\section{Finite-spot smoothing of variance and correlation length}

\subsection{Statement}

Let $f(\mathbf r)$ be a random field on the plane, with constant mean and covariance
\begin{equation}
C(\mathbf h)=\sigma^2\exp\left(-\frac{h^2}{2l^2}\right),\qquad h=|\mathbf h|,\quad l>0.
\label{eq:field}
\end{equation}
A gauge centred at $\mathbf r$ returns the weighted average
\begin{equation}
g(\mathbf r)=\int w(\mathbf u)\,f(\mathbf r+\mathbf u)\,d^2u,\qquad
w(\mathbf u)=\frac{1}{2\pi s^2}\exp\left(-\frac{u^2}{2s^2}\right),
\label{eq:spot}
\end{equation}
where $s>0$ is the standard deviation of the spot along each axis and $\int w\,d^2u=1$. The readings have the covariance
\begin{equation}
C_g(\mathbf h)=\sigma_g^2\exp\left(-\frac{h^2}{2L^2}\right),\qquad
\sigma_g^2=\sigma^2\,\frac{l^2}{l^2+2s^2},\qquad
L=\sqrt{l^2+2s^2}.
\label{eq:result}
\end{equation}
The covariance stays Gaussian, its variance falls and its length grows.

Conventions: variances and covariances are ensemble quantities. The correlation length is the separation at which the covariance has fallen to $e^{-1/2}$ of its value at zero separation. Counting noise is absent from $g$.

\subsection{Worked case: X-ray fluorescence on a cobalt film}

Take $f$ as the local thickness of a model cobalt film. The fluorescence signal per unit area is taken as linear in thickness, so that the calibrated reading is the average (\ref{eq:spot}). The spot size of 50 $\mu$m is read as the full width at half maximum $D$ of a Gaussian profile. Setting $\exp(-D^2/(8s^2))=1/2$ gives
\begin{equation}
s=\frac{D}{2\sqrt{2\ln 2}}.
\label{eq:fwhm}
\end{equation}
The film has an assumed thickness standard deviation $\sigma$ of 0.4 nm and an assumed correlation length $l$ of 25 $\mu$m. Equations (\ref{eq:result}) and (\ref{eq:fwhm}) then give the values below; those that depend on $\sigma$ or $l$ belong to this model film.

\begin{center}
\begin{tabular}{lll}
Quantity & Symbol & Value \\
\hline
Spot standard deviation per axis & $s$ & 21.2 $\mu$m \\
Variance ratio & $\sigma_g^2/\sigma^2$ & 0.409 \\
Standard deviation of readings & $\sigma_g$ & 0.256 nm \\
Correlation length of readings & $L$ & 39.1 $\mu$m \\
Point correlation at $h=D$ & $C(D)/\sigma^2$ & 0.135 \\
Reading correlation at $h=D$ & $C_g(D)/\sigma_g^2$ & 0.441 \\
\end{tabular}
\end{center}

Two readings one spot width apart are more strongly correlated than the thicknesses at their two centres.

The covariance of the readings starts lower than that of the thickness but extends to larger separations, as plotted here in units of $\sigma^2$ for $D=$ 50 $\mu$m and $l=$ 25 $\mu$m. The curves cross at $h=$ 43.5 $\mu$m, and beyond this separation the readings have the larger covariance.

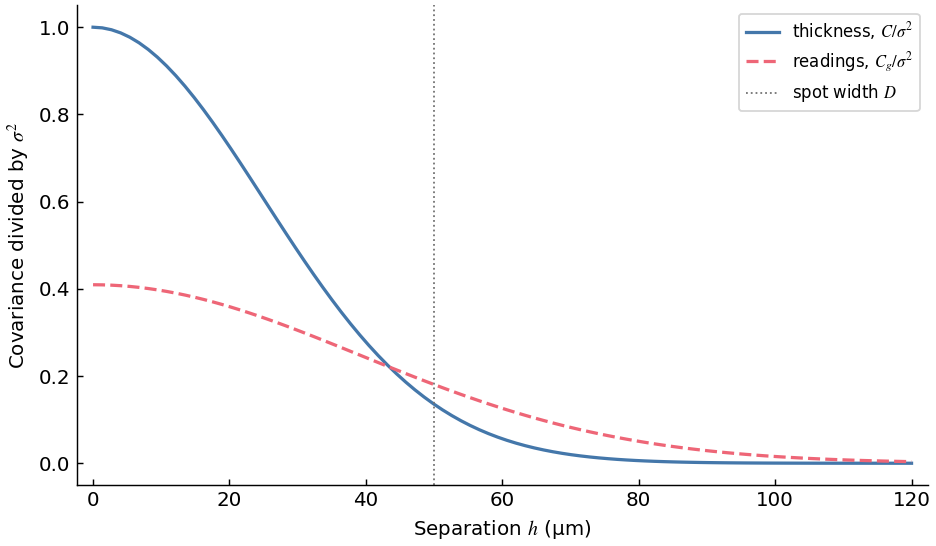

\subsection{First derivation: pairs of points in the two spots}

Write $\delta f$ and $\delta g$ for the deviations from the mean. Since $w$ is normalised, $f$ and $g$ have the same mean, and $\delta g$ is the spot average of $\delta f$. For two spots separated by $\mathbf h$,
\begin{equation}
C_g(\mathbf h)=E[\delta g(\mathbf r+\mathbf h)\,\delta g(\mathbf r)]
=\int\!\!\int w(\mathbf u)\,w(\mathbf v)\,C(\mathbf h+\mathbf u-\mathbf v)\,d^2u\,d^2v .
\label{eq:pairs}
\end{equation}
Expectation and integration may be exchanged: by the Cauchy--Schwarz inequality the expected absolute product of two deviations is at most $\sigma^2$, and the weights have unit integral.

Both $w$ and $C$ factor into one function per axis. Hence $C_g(\mathbf h)=\sigma^2J(h_x)J(h_y)$, with
\begin{equation}
J(x)=\int\!\!\int \frac{1}{2\pi s^2}
\exp\left(-\frac{u^2+v^2}{2s^2}-\frac{(x+u-v)^2}{2l^2}\right)du\,dv ,
\label{eq:axis}
\end{equation}
where $u$ and $v$ are now single coordinates and all integrals run over the whole line.

Introduce the difference $d=u-v$ and the midpoint $m=(u+v)/2$. The Jacobian has absolute value 1, and $u^2+v^2=2m^2+d^2/2$. The integral over $m$ is
\begin{equation}
\int \exp\left(-\frac{m^2}{s^2}\right)dm=s\sqrt{\pi},
\end{equation}
which leaves
\begin{equation}
J(x)=\frac{1}{2s\sqrt{\pi}}\int
\exp\left(-\frac{d^2}{4s^2}-\frac{(x+d)^2}{2l^2}\right)dd .
\label{eq:diff}
\end{equation}
The difference of the two coordinates thus has variance $2s^2$, which is the origin of the factor 2 in the result.

Now complete the square. With
\begin{equation}
A=\frac{1}{2s^2}+\frac{1}{l^2}=\frac{L^2}{2s^2l^2},\qquad L^2=l^2+2s^2,
\end{equation}
the exponent satisfies
\begin{equation}
\frac{d^2}{4s^2}+\frac{(x+d)^2}{2l^2}
=\frac{A}{2}\left(d+\frac{x}{Al^2}\right)^2+\frac{x^2}{2L^2},
\label{eq:square}
\end{equation}
because
\begin{equation}
\frac{1}{l^2}-\frac{1}{Al^4}=\frac{1}{l^2}-\frac{2s^2}{l^2L^2}=\frac{1}{L^2}.
\end{equation}
The remaining Gaussian integral equals $\sqrt{2\pi/A}=2s\sqrt{\pi}\,l/L$. Therefore
\begin{equation}
J(x)=\frac{l}{L}\exp\left(-\frac{x^2}{2L^2}\right).
\end{equation}
Multiplying $J(h_x)$, $J(h_y)$ and $\sigma^2$ gives (\ref{eq:result}). Each axis supplies one factor $l/L$, so the variance carries $l^2/L^2$.

\subsection{Second derivation: filtering of plane waves}

The covariance (\ref{eq:field}) is continuous at $\mathbf h=0$, so the stationary field is continuous in mean square. Cram\'er's spectral representation then gives
\begin{equation}
\delta f(\mathbf r)=\int e^{i\mathbf k\cdot\mathbf r}\,dZ(\mathbf k),
\label{eq:cramer}
\end{equation}
with amplitudes $dZ$ of zero mean that are uncorrelated for different wavevectors and satisfy $E|dZ(\mathbf k)|^2=S(\mathbf k)\,d^2k$. The Fourier convention is
\begin{equation}
C(\mathbf h)=\int S(\mathbf k)e^{i\mathbf k\cdot\mathbf h}\,d^2k,\qquad
S(\mathbf k)=\frac{1}{(2\pi)^2}\int C(\mathbf h)e^{-i\mathbf k\cdot\mathbf h}\,d^2h .
\end{equation}
For the covariance (\ref{eq:field}) this yields, with $k=|\mathbf k|$,
\begin{equation}
S(\mathbf k)=\frac{\sigma^2l^2}{2\pi}\exp\left(-\frac{l^2k^2}{2}\right).
\label{eq:spectrum}
\end{equation}

Insert (\ref{eq:cramer}) into the spot average. Each plane wave keeps its wavevector and is multiplied by
\begin{equation}
W(\mathbf k)=\int w(\mathbf u)e^{i\mathbf k\cdot\mathbf u}\,d^2u
=\exp\left(-\frac{s^2k^2}{2}\right).
\label{eq:transfer}
\end{equation}
The amplitudes of $\delta g$ are $W(\mathbf k)\,dZ(\mathbf k)$, so its spectral density is
\begin{equation}
S_g(\mathbf k)=|W(\mathbf k)|^2S(\mathbf k)
=\frac{\sigma^2l^2}{2\pi}\exp\left(-\frac{(l^2+2s^2)k^2}{2}\right).
\label{eq:filtered}
\end{equation}
Here the factor 2 comes from squaring the amplitude filter. Transforming back with $L^2=l^2+2s^2$,
\begin{equation}
C_g(\mathbf h)=\frac{\sigma^2l^2}{2\pi}
\int \exp\left(-\frac{L^2k^2}{2}+i\mathbf k\cdot\mathbf h\right)d^2k
=\frac{\sigma^2l^2}{2\pi}\,\frac{2\pi}{L^2}\exp\left(-\frac{h^2}{2L^2}\right),
\end{equation}
which is (\ref{eq:result}).

\subsection{What each route assumes}

\textbf{Common premises.} The mean is constant, the covariance is (\ref{eq:field}) over the whole plane, and the same normalised Gaussian weight applies at every position. The gauge is linear and free of noise. Both routes work with second moments, so neither requires $f$ to have a Gaussian probability distribution.

\textbf{Pairs of points.} This route assumes that the field is jointly measurable in position and outcome, so that the average and the exchange leading to (\ref{eq:pairs}) are defined. It then uses the factorisation of $w$ and $C$ along two perpendicular axes. It needs no spectral representation.

\textbf{Plane waves.} This route assumes stationarity and mean-square continuity, which give (\ref{eq:cramer}), and an integrable covariance whose transform is an integrable spectral density. The Gaussian covariance meets these conditions. The spot average is taken as a mean-square integral, which exists because $w$ is integrable and the field has finite variance. The route needs no integral over pairs of points.

\subsection{Consequences for recovering the film statistics}

Equation (\ref{eq:result}) gives the conserved product
\begin{equation}
\sigma_g^2L^2=\sigma^2l^2 .
\label{eq:product}
\end{equation}
Equivalently, the integral of the covariance over all separations, $2\pi\sigma^2l^2$, is unchanged by the spot. For known $s$, the field parameters follow from those of the readings:
\begin{equation}
l=\sqrt{L^2-2s^2},\qquad
\sigma=\sigma_g\,\frac{L}{\sqrt{L^2-2s^2}} .
\label{eq:inverse}
\end{equation}
Since $l>0$, the model requires $L>\sqrt2\,s$. For the spot above this bound is 30.0 $\mu$m.

Differentiating (\ref{eq:inverse}) at fixed $s$ gives the propagation of small errors:
\begin{equation}
\frac{dl}{l}=\frac{L^2}{l^2}\frac{dL}{L},\qquad
\frac{d\sigma}{\sigma}=\frac{d\sigma_g}{\sigma_g}-\frac{2s^2}{l^2}\frac{dL}{L}.
\end{equation}
In the model film, a small relative error in $L$ is multiplied by 2.44 on its way to $l$. At fixed $\sigma_g$, it is multiplied by $-$1.44 on its way to $\sigma$: an overestimated length of the readings gives an underestimated thickness variation.